\section*{Floating-body potential and threshold drop}

\textbf{Problem.} I model a partially depleted SOI n-MOSFET at 77 K. An electron current $I_d=20\,\mu\mathrm{A}$ enters the high-field region at the drain and leaves it multiplied by $M=1.005$. The film is 150 nm thick and the gate oxide 5 nm. The body holds $N_A$ = 2 × 10¹⁷ cm$^{-3}$ acceptors.

My assumed model parameters are:
\begin{itemize}
\item source junction: ideality factor $\eta=1.2$ and hole saturation current $I_0$ = 10⁻⁵⁶ A;
\item threshold band bending at zero body bias: $2\phi_F=1.1$ V;
\item relative permittivities: 11.7 (film) and 3.9 (oxide).
\end{itemize}

I want the body potential $V_{bs}$ and the threshold drop $\Delta V_T$ that it causes. Voltages are referred to the source, so $V_{bs}>0$ forward-biases the source junction.

\textbf{Solution.} Each ionisation event adds one electron to the drain current and one hole to the body. The hole current generated is therefore
\begin{equation}
I_g=(M-1)I_d=100\ \mathrm{nA}.
\end{equation}
I let holes leave through the source junction alone. In steady state the two hole currents balance:
\begin{equation}
(M-1)I_d=I_0\left[\exp\!\left(\frac{qV_{bs}}{\eta kT}\right)-1\right].
\end{equation}
Solving for the body potential gives
\begin{equation}
V_{bs}=\frac{\eta kT}{q}\ln\!\left[1+\frac{(M-1)I_d}{I_0}\right].
\end{equation}
With $kT/q=6.64$ mV and a logarithm of 113,
\begin{equation}
V_{bs}=1.2\times 6.64\ \mathrm{mV}\times 113=0.898\ \mathrm{V}.
\end{equation}
This lies below $2\phi_F$, as the square root below requires.

For the threshold I take uniform, fully ionised acceptors in the depletion layer, a flat-band back interface, a fixed flat-band voltage $V_{FB}$ and no inversion charge at threshold. Integrating the field across a depletion width $W$ gives the band bending
\begin{equation}
\psi=\int_0^W\frac{qN_A(W-x)}{\varepsilon_s}\,dx=\frac{qN_AW^2}{2\varepsilon_s}.
\end{equation}
The depletion charge per area has magnitude $qN_AW=\sqrt{2\varepsilon_s qN_A\psi}$. At threshold $\psi=2\phi_F-V_{bs}$, measured from the neutral body. Adding the body potential, the band bending and the oxide drop yields
\begin{equation}
V_T=V_{FB}+2\phi_F+\gamma\sqrt{2\phi_F-V_{bs}},\qquad
\gamma=\frac{\sqrt{2\varepsilon_s qN_A}}{C_{ox}}.
\end{equation}
Here $C_{ox}=\varepsilon_{ox}/t_{ox}=0.691\ \mu\mathrm{F\,cm^{-2}}$, so $\gamma=0.373\ \mathrm{V}^{1/2}$.

At $V_{bs}=0$ the depletion width is 84.3 nm, less than the film thickness. Forward body bias reduces it, so a neutral body remains throughout.

Subtracting the thresholds without and with body bias,
\begin{equation}
\Delta V_T=\gamma\left[\sqrt{2\phi_F}-\sqrt{2\phi_F-V_{bs}}\right].
\end{equation}
Numerically,
\begin{equation}
\begin{aligned}
\Delta V_T&=0.373\ \mathrm{V}^{1/2}\\
&\quad\times\left(1.05-0.449\right)\mathrm{V}^{1/2}\\
&=224\ \mathrm{mV}.
\end{aligned}
\end{equation}

At fixed gate voltage, the overdrive $V_{GS}-V_T$ rises by this amount. To see how further ionisation acts, I differentiate:
\begin{equation}
\frac{dV_T}{d\ln I_g}=-\frac{\gamma}{2\sqrt{2\phi_F-V_{bs}}}\,\frac{\eta kT}{q}\,\frac{I_g}{I_0+I_g}=-3.31\ \mathrm{mV}.
\end{equation}
The negative sign gives the feedback behind the kink: when a higher drain voltage increases $I_g$, the threshold falls and the overdrive grows.

The threshold drop $\Delta V_T$ is plotted against the body potential $V_{bs}$, with $N_A$ = 2 × 10¹⁷ cm$^{-3}$, $t_{ox}=5$ nm, $2\phi_F=1.1$ V and the permittivities above held fixed. The curve steepens as $V_{bs}$ approaches $2\phi_F$, so the same rise in body potential lowers the threshold more at strong forward bias. The marked lines meet on the curve at the solution, $V_{bs}=0.898$ V and $\Delta V_T=224$ mV.

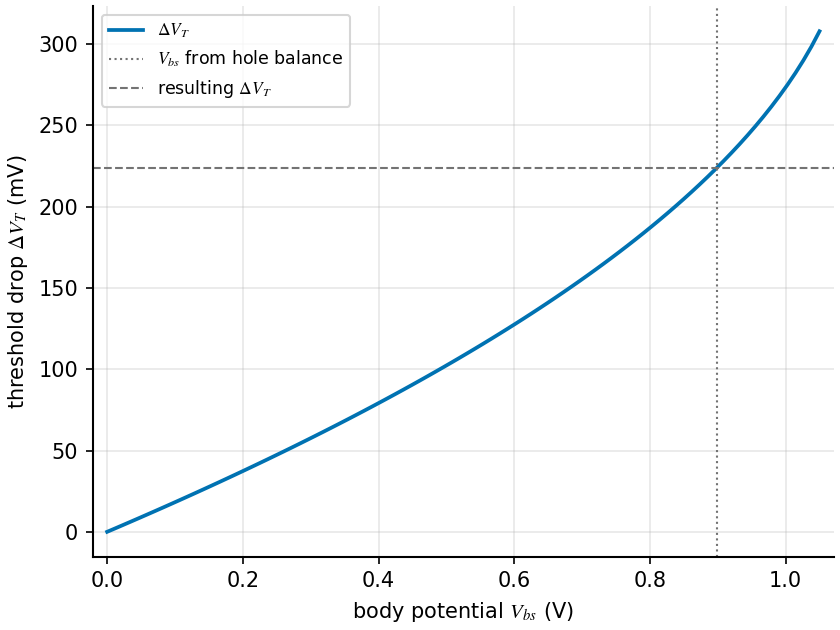

